# Reading a mixing energy from a diffusion couple

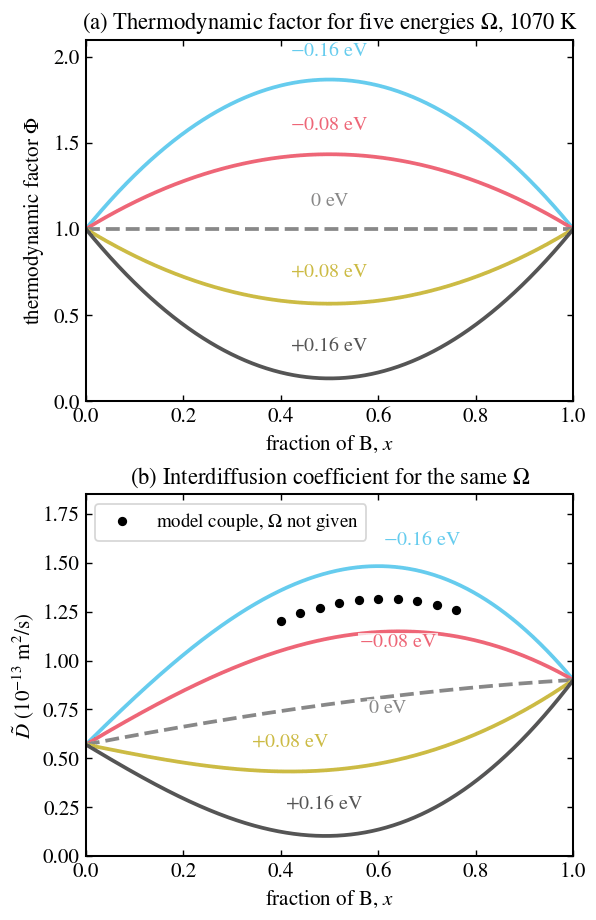

Press two metals together, heat them, and they mix. Engineers need to know how fast, because this mixing slowly changes coatings, welds and solder joints. The rate is described by the interdiffusion coefficient $\tilde D$.

In 1948 Lawrence Darken showed that $\tilde D$ contains more than the rate at which atoms hop. It also contains a thermodynamic factor $\Phi$, which measures how strongly the energy and entropy of mixing drive a concentration difference to even out. A diffusion experiment can therefore reveal an energy.

The figure shows this for a model alloy of A and B at 1070 K. The energy of mixing per atom is taken as $\Omega x(1-x)$, where $x$ is the fraction of B. A negative $\Omega$ means that A and B atoms prefer each other's company. The black dots in panel (b) were calculated with one value of $\Omega$, which the legend withholds.

Start with the shape. The dashed curve, for $\Omega = 0$, climbs all the way to pure B. The dots rise, level off and come down again. Making every atom hop faster by the same factor would only stretch the dashed curve upwards, and it would still have no summit. With the hopping rates of this model, the hump has to come from $\Phi$.

Now put a number on it. At $x = 0.6$, read the height of the dots and the height of the dashed curve below them. Hopping is the same in both cases, so dividing the first by the second leaves $\Phi$, about 1.6. In this model

$$\Phi = 1 - \frac{2x(1-x)\,\Omega}{kT},$$

where $k$ is Boltzmann's constant, $T$ the temperature and $kT = 0.092$ eV. Solving for the energy gives

$$\Omega = -\frac{0.6 \times 0.092\ \text{eV}}{2 \times 0.6 \times 0.4} \approx -0.12\ \text{eV}.$$

One composition could always be matched by some $\Omega$; the whole row of dots is a stricter test. At any fixed $x$, $\tilde D$ changes in a straight line with $\Omega$, so the dots' position between the red and light-blue curves works as a scale. Follow it from the first dot to the last: the fraction of the gap hardly changes, and it points to the same energy.

For a real alloy, the dashed curve must be found separately, for example by following radioactive tracer atoms through uniform alloys. Without it, hopping rates that happened to peak at middle compositions could imitate the hump.

The energy uncovered here is small. At $x = 0.6$ it amounts to $0.12 \times 0.24 \approx 0.03$ eV released per atom on mixing, about a third of $kT$. Yet it makes the metals interdiffuse some 60% faster than hopping alone would suggest.

Run time: the calculation behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
